Dear colleague,

For your nitrogen swarm at 77 K, I take as a model of N₂ a rigid homonuclear rotor with levels $Bj(j+1)$. Its assumed parameters are $B=$ 0.25 meV, quadrupole moment $Q=$ −1 $ea_0^2$, polarisability anisotropy $\alpha_2=$ 3 $a_0^3$, and nuclear-spin weights $g_j$ of 2 for even $j$ and 1 for odd $j$. All numbers below are this model's. I treat the collisions as independent and use the first Born approximation.

**Dimensions**

The electron has mass $m$ and charge $-e$, and $a_0$ is the Bohr radius. My conventions are $Q=\int\rho\,r^2P_2\,d^3r$ for the molecular charge density $\rho$, and $\alpha_2=\tfrac23(\alpha_\parallel-\alpha_\perp)$ in polarisability volumes. A spherical potential cannot change $j$ in first order. For the anisotropic part, with molecular axis $\hat{\mathbf n}$, I take at all distances

$$V=-\frac{\hbar^2}{m}\left(\frac{\ell}{r^3}+\frac{\lambda}{2r^4}\right)P_2(\hat{\mathbf r}\cdot\hat{\mathbf n}),\qquad \ell=\frac{Q}{ea_0},\quad \lambda=\frac{\alpha_2}{a_0}.$$

Let $\mathbf k$ and $\mathbf k'$ be the initial and final wave vectors, $E=\hbar^2k^2/2m$ and $\mathbf q=\mathbf k-\mathbf k'$. The Born amplitude is a length, linear in $V$ and a function of $\mathbf q$. Since $\ell$ is a length and $\lambda$ an area, its two terms must scale as $\ell$ and $\lambda q$. The dimensionless quadrupole coupling is $k|\ell|$, which is 0.0221 at $E=k_BT$, with $T$ the gas temperature.

**The cross sections**

In $f=-(m/2\pi\hbar^2)\int e^{i\mathbf q\cdot\mathbf r}V\,d^3r$, the angular integral selects the term $-5\,\mathrm j_2(qr)P_2(\hat{\mathbf q}\cdot\hat{\mathbf r})$ of the plane wave, where $\mathrm j_2$ is a spherical Bessel function. With $\int_0^\infty \mathrm j_2\,dx/x=1/3$ and $\int_0^\infty \mathrm j_2\,dx/x^2=\pi/16$,

$$f=-\frac23\left(\ell+\frac{3\pi}{32}\lambda q\right)P_2(\hat{\mathbf q}\cdot\hat{\mathbf n}).\tag{1}$$

Sum the squared matrix element of $P_2$ over final rotor orientations and average over initial ones. The result is $\tfrac15(2j'+1)$ times the squared $3j$ symbol of $j,2,j'$ with zero projections, independent of $\hat{\mathbf q}$. It equals $3u_j/10$ for $j'=j+2$ and $3d_j/10$ for $j'=j-2$, where

$$u_j=\frac{(j+1)(j+2)}{(2j+1)(2j+3)},\qquad d_j=\frac{j(j-1)}{(2j-1)(2j+1)}.$$

For $\lambda=0$, therefore, $d\sigma/d\Omega=(k'/k)\overline{|f|^2}$ is isotropic, and multiplying by $4\pi$ gives the Gerjuoy–Stein formulas:

$$\sigma_{j\to j+2}=\sigma_0\frac{k'}{k}u_j,\qquad \sigma_{j\to j-2}=\sigma_0\frac{k'}{k}d_j,\qquad \sigma_0=\frac{8\pi}{15}\ell^2.\tag{2}$$

Here $\sigma_0=$ 4.69 × 10⁻¹⁷ cm². At large $j$, $u_j$ and $d_j$ approach $\tfrac14(1\pm1/j)$ respectively.

**Threshold and plateau**

The gap between $j$ and $j+2$ is $\Delta_j=B(4j+6)$, starting from 1.50 meV. Excitation has $k'/k=\sqrt{1-\Delta_j/E}$. For small $\epsilon=E/\Delta_j-1$ this is $\sqrt\epsilon\,(1-\epsilon/2)$, and at high energy it is $1-\Delta_j/2E$. Half the plateau is reached at $E=4\Delta_j/3$. De-excitation across the same gap has $k'/k\simeq\sqrt{\Delta_j/E}\,(1+E/2\Delta_j)$ for slow electrons, so its rate stays finite as $E\to0$.

For a fast electron of speed $v$, with $E\gg\Delta_j$, expanding both square roots gives

$$v\left(\sigma_{j\to j+2}\Delta_j-\sigma_{j\to j-2}\Delta_{j-2}\right)\simeq4B\sigma_0v\left[1-\frac{B(j^2+j+3)}{E}\right].$$

The leading loss is independent of $j$, and hence of the gas temperature.

**Polarisation**

The two terms of (1) have equal magnitude at $q_*=32|\ell|/(3\pi|\lambda|)$, which defines $E_*=\hbar^2q_*^2/2m=$ 17.4 eV. Let $s$ be the sign of $Q\alpha_2$, negative in our model. Averaging $(1+sq/q_*)^2$ over the scattering angle $\theta$, with $q\,dq=kk'\sin\theta\,d\theta$, multiplies (2) by the Dalgarno–Moffett factor

$$D=1+\frac{2s}{q_*}\left(k_>+\frac{k_<^2}{3k_>}\right)+\frac{k^2+k'^2}{q_*^2},\tag{3}$$

where $k_>$ and $k_<$ are the larger and smaller of $k,k'$. On the plateau, $D=1+\tfrac83s\sqrt{E/E_*}+2E/E_*$. The first correction thus grows as $\sqrt E$ for $E\ll E_*$, while $D\simeq(2E/E_*)(1+\tfrac43s\sqrt{E_*/E})$ for $E\gg E_*$. For $s=-1$, a minimum $D=1/9$ lies between them, at $E=4E_*/9$.

Removing the potential inside a radius $r_0$, with $qr_0\ll1$ and $\mathrm j_2(x)\simeq x^2/15$, adds $-q^2r_0(\ell r_0+\lambda)/10$ to the bracket in (1). Its constant and linear terms are therefore independent of such a core. The quadratic term of (3), the minimum and the high-energy branch rest on taking $r_0=0$.

**The swarm**

Let your electrons be Maxwellian at temperature $T_e$, with mean speed $\bar v=\sqrt{8k_BT_e/\pi m}$. Define

$$b=\frac{B}{k_BT},\qquad \tau=\frac{T}{T_e},\qquad \eta=\sqrt{\frac{k_BT_e}{E_*}},\qquad z_j=\frac{\Delta_j}{2k_BT_e}.$$

The rotor populations are $p_j=g_j(2j+1)e^{-bj(j+1)}/Z$, with $Z$ the partition sum. Integrate over the smaller of the two electron energies, written $xk_BT_e$. The rate coefficients are $\sigma_0\bar v\,u_je^{-2z_j}G(z_j)$ for $j\to j+2$ and $\sigma_0\bar v\,d_{j+2}G(z_j)$ for the reverse, with

$$G(z)=\int_0^\infty\!\sqrt{x(x+2z)}\,De^{-x}dx=ze^zK_1(z)+2\sqrt\pi\,s\eta(1+z)+2\eta^2z^2e^zK_2(z),$$

where $K_1$ and $K_2$ are modified Bessel functions. Because $(2j+5)d_{j+2}=(2j+1)u_j$, the net power lost per electron and per unit gas density is

$$W=\sigma_0\bar v\sum_jp_ju_j\Delta_jG(z_j)\left(e^{-\Delta_j/k_BT_e}-e^{-\Delta_j/k_BT}\right).\tag{4}$$

It vanishes at $T_e=T$ and has the scaling form $B\sigma_0\bar v$ times a function of $b$, $\tau$ and $\eta$.

**Limits of the loss**

*Cold gas, $b\gg1$.* The $j=0$ term leaves $W\simeq4B\sigma_0\bar v\,G(z_0)(e^{-2z_0}-e^{-6b})$, and the first correction comes from $j=1$ with relative population $3(g_1/g_0)e^{-2b}$. The crossover $b=1$ lies at 2.90 K. Your gas, with $b=$ 0.0377, is on the warm side.

*Warm gas and warm electrons, $b\ll1$ and $b\tau^2\ll1$.* Set $\lambda=0$ and $J=j+\tfrac32$, so that $z_j=2bJ\tau$ and (4) becomes

$$W=\frac{4B\sigma_0\bar v}{Z}\sum_jg_j\left(J^2-\tfrac14\right)e^{-b(J^2+3/4)}z_jK_1(z_j)\sinh[2bJ(1-\tau)].$$

Through relative order $b$, the Euler–Maclaurin formula replaces the sum by an integral with the mean weight $\bar g$ and gives $Z=\bar g(1+b/3)/b$. Expand the hyperbolic sine to third order and use $zK_1\simeq1+\tfrac12z^2[\ln(z/2)+\gamma-\tfrac12]$, with $\gamma$ Euler's constant. The Gaussian moments then yield

$$W_0=4B\sigma_0\bar v\,(1-\tau),\tag{5}$$

$$\frac{W}{W_0}\simeq1+b\tau\left[-\frac83+\tau\left(2\ln(b\tau^2)+2\gamma+\frac73\right)\right].\tag{6}$$

The leading law (5) scales as $Q^2B\sqrt{T_e}\,(1-T/T_e)$, and (6) corrects it for the finite level spacing. Restoring $\lambda$ and letting $z\to0$ in $G$ multiplies (5) by the polarisation factor

$$1+2\sqrt\pi\,s\eta+4\eta^2.\tag{7}$$

*Cold electrons, $k_BT_e\ll6B$.* For $\lambda=0$, $G\simeq\sqrt{\pi z/2}\,(1+3/8z)$, and excitation is exponentially suppressed. As $T_e\to0$ at fixed $T$,

$$W\simeq-\sigma_0\sum_jp_ju_j\Delta_je^{-\Delta_j/k_BT}\sqrt{\frac{2\Delta_j}{m}}\left(1+\frac{3k_BT_e}{4\Delta_j}\right).$$

The heating saturates at 1.41 × 10⁻¹³ eV cm³/s, whereas (5) would diverge. The crossover occurs where a thermal rotor, $j\simeq b^{-1/2}$, has $z_j\simeq1$, that is, at $T_e\simeq2T\sqrt b=$ 29.9 K.

**Numbers at 77 K**

In the table, $W_Q$ is the sum (4) with $\lambda=0$, and $W$ includes polarisation.

| $T_e$ (K) | $W_0$ (eV cm³/s) | $W_Q/W_0$ | Expansion (6) | $W/W_Q$ | Factor (7) |
|---|---|---|---|---|---|
| 100 | 6.70 × 10⁻¹⁴ | 0.831 | 0.831 | 0.918 | 0.923 |
| 200 | 2.54 × 10⁻¹³ | 0.924 | 0.923 | 0.889 | 0.892 |
| 400 | 4.71 × 10⁻¹³ | 0.967 | 0.967 | 0.849 | 0.850 |
| 1000 | 8.51 × 10⁻¹³ | 0.989 | 0.989 | 0.770 | 0.771 |

Both corrections reduce the loss. Level spacing matters more in the first row and polarisation in the others; (6) and (7) cross at $T_e=$ 164 K.

The electron temperature $T_e$ is varied in the plot, with your gas held at 77 K; the curves are (6) and (7), and the points are the table's ratios from the full sum (4), which lie close to them. As the electrons warm, the level-spacing factor rises towards 1 while the polarisation factor falls away from it, so the leading law (5) overestimates the loss throughout the range shown.

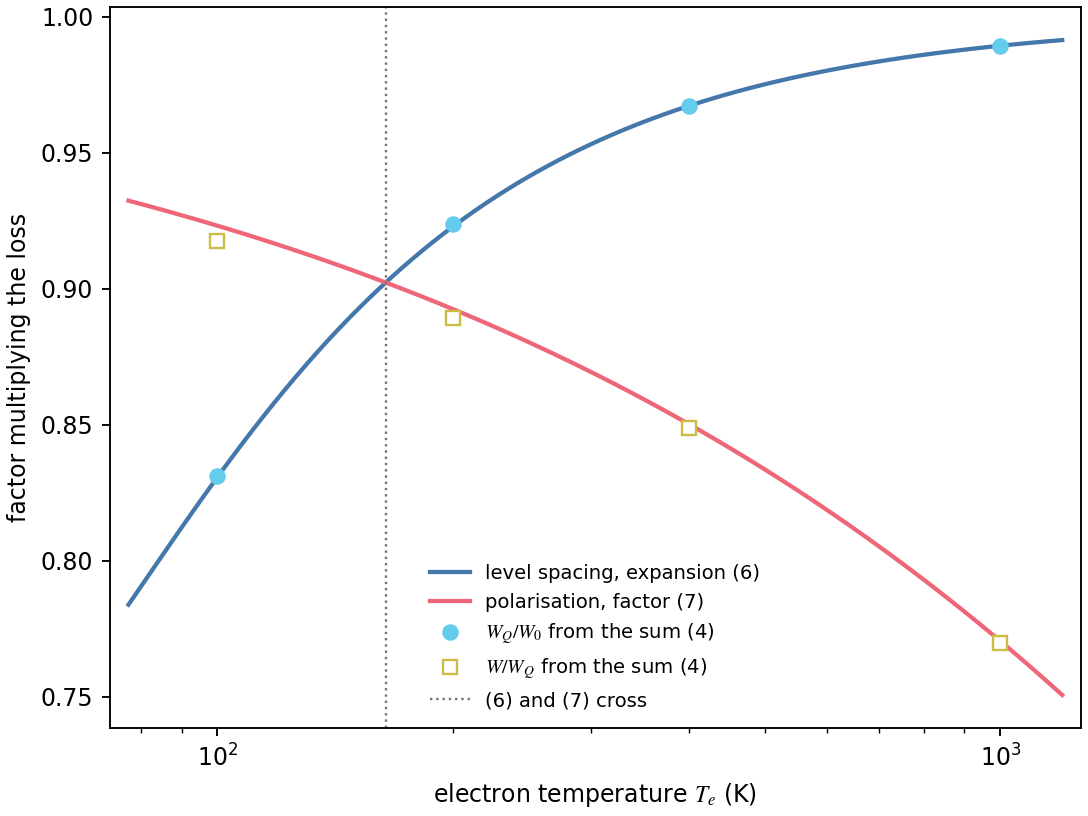

At gas density $N$, the balance $\tfrac32k_B\,dT_e/dt=-NW$ makes a small excess $T_e-T$ decay at a rate $\nu$. Linearising (4) gives

$$\frac{\nu}{N}=\frac83\sigma_0\bar v\sum_jp_ju_jz_j^2e^{-2z_j}G(z_j)\quad\text{at }T_e=T,$$

while (5) gives $\nu_0/N=\tfrac83b\sigma_0\bar v\propto T^{-1/2}$. At your temperature, $\nu_0/N=$ 2.57 × 10⁻¹¹ cm³/s. Level spacing lowers this to 2.00 × 10⁻¹¹ cm³/s, and polarisation lowers it further to 1.85 × 10⁻¹¹ cm³/s, a decay time of 540 ns at $N=$ 10¹⁷ cm⁻³. Since $\nu_0\propto Q^2$, fitting the leading law to this model's decay would give you 0.85 times the $|Q|$ that was put in.